Hessian index of an excited MCSCF state

Statement. Let a real MCSCF energy be stationary in its configuration and orbital parameters at the nth CI root, counted from n = 1, with E_n non-degenerate. Let A be the configuration block of the Hessian, O the orbital block and C the coupling block. Then

A has eigenvalues 2(E_k − E_n), k ≠ n, of which n − 1 are negative;
index of the Hessian = (n − 1) + index of F, with F = O − CᵀA⁻¹C.

The index is the number of negative eigenvalues. For n ≥ 2 the state is therefore not a minimum: it is a saddle point if the Hessian also has a positive eigenvalue, and a local maximum if all eigenvalues are negative.

Model. Two electrons form a singlet on an inversion-symmetric donor pair in a model semiconductor. The real orthonormal orbitals are g and g′ (even) and u (odd). With |s⟩ = (|gg′⟩ + |g′g⟩)/√2 and the symmetry-preserving rotation g → g cos κ + g′ sin κ,

Ψ = cos θ (cos²κ |gg⟩ + √2 sin κ cos κ |s⟩ + sin²κ |g′g′⟩) + sin θ |uu⟩.

One configuration angle and one orbital angle are the fewest that give both blocks. The matrix elements of H are

⟨gg|gg⟩ = −D, ⟨uu|uu⟩ = D, ⟨gg|uu⟩ = K, ⟨s|s⟩ = S,
⟨s|gg⟩ = √2 f, ⟨s|uu⟩ = √2 w, ⟨g′g′|gg⟩ = X, ⟨g′g′|uu⟩ = P.

The remaining two enter the energy at order κ³ or higher.

Closed solution. At κ = 0 the roots are ∓R, with R = √(D² + K²). For K > 0 the upper root, n = 2, has tan θ₂ = (R + D)/K; for D > 0 its larger weight is on |uu⟩, the doubly excited configuration. The orbital gradient vanishes if f = −w tan θ₂, which fixes f. Differentiating the energy twice gives

A = −4R, C = 4w,
O = 2(1 − D/R)(S + X − R) + 2KP/R,
F = O + 4w²/R.

Numbers. Assumed parameters are D = 3, K = 4, w = 1, X = 1 and P = 0.5 meV, so R = 5.00 meV and A = −20.0 meV. Three assumed values of S give, all in meV:

S = 6: O = 2.40, F = 3.20; Hessian eigenvalues −20.7 and 3.09; index 1 = 1 + 0.
S = 2.5: O = −0.400, F = 0.400; Hessian eigenvalues −20.8 and 0.385; index 1 = 1 + 0.
S = 1: O = −1.60, F = −0.800; Hessian eigenvalues −20.8 and −0.768; index 2 = 1 + 1.

Each count agrees with the general statement. The second case shows that F, not O, decides: O is negative, yet the index stays 1. The third case is a local maximum in θ and κ.

That F, not O, decides the index is seen when O and the larger Hessian eigenvalue are plotted against S, with D = 3 meV, K = 4 meV, w = 1 meV, X = 1 meV and P = 0.5 meV held fixed. The eigenvalue changes sign where F = 0, at S = 2.00 meV, whereas O changes sign only at S = 3.00 meV. Between these two values O is negative but the larger eigenvalue is positive, so the state is still a saddle point.

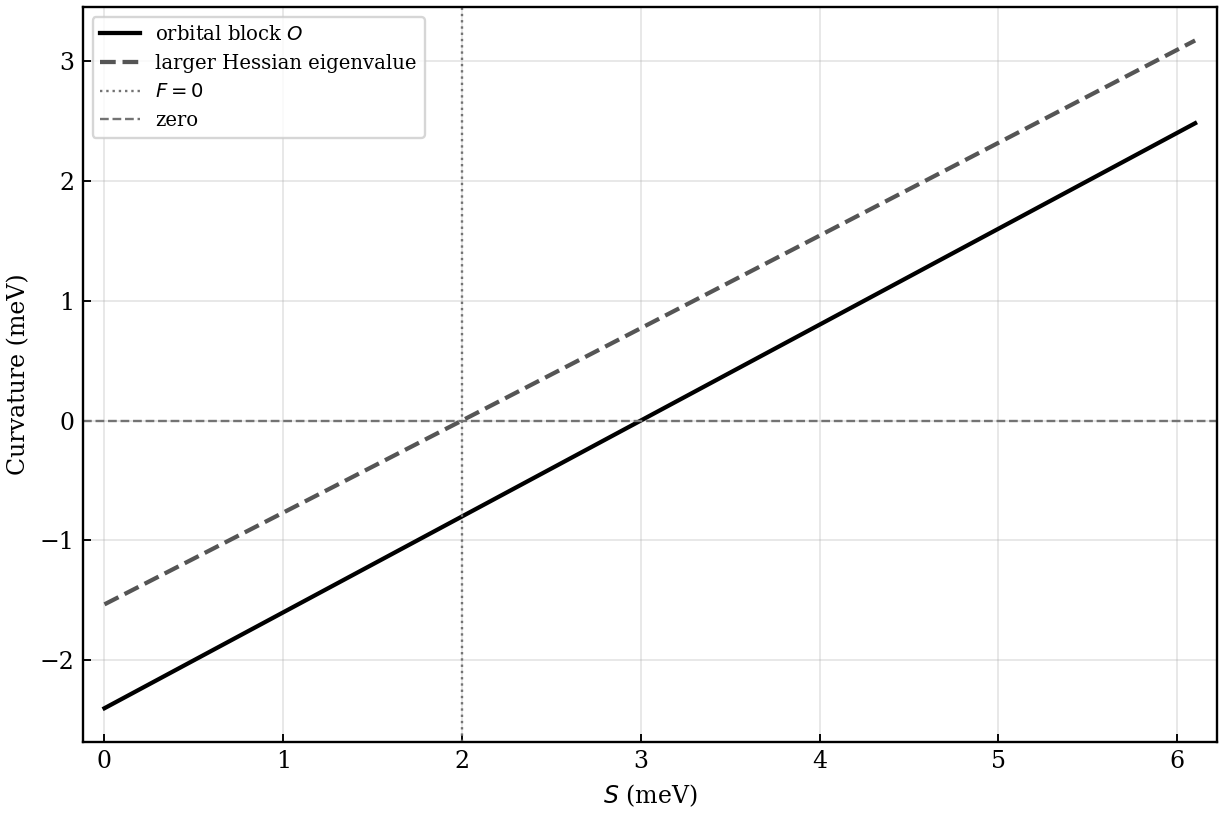

Proof. Normalise |n⟩ + Σ p_k |k⟩ over the other CI roots. Its energy is

(E_n + Σ p_k² E_k)/(1 + Σ p_k²) = E_n + Σ p_k² (E_k − E_n) + O(p⁴),

which gives the eigenvalues of A. Since E_n is non-degenerate, A⁻¹ exists. The substitution p = y − A⁻¹Cκ turns the quadratic form pᵀAp + 2pᵀCκ + κᵀOκ into yᵀAy + κᵀFκ. By Sylvester's law of inertia the negative eigenvalues of A and F add. The lower bound n − 1 also follows from Cauchy interlacing, as A is a principal block of the Hessian.

Consequence for minimisation. In the model at κ = 0, E(θ₂ + δ) = R cos 2δ. From any 0 < δ < π/2, continuous descent in θ at fixed orbitals ends at δ = π/2, which is the lower root with energy −R. Plain minimisation thus loses the excited state.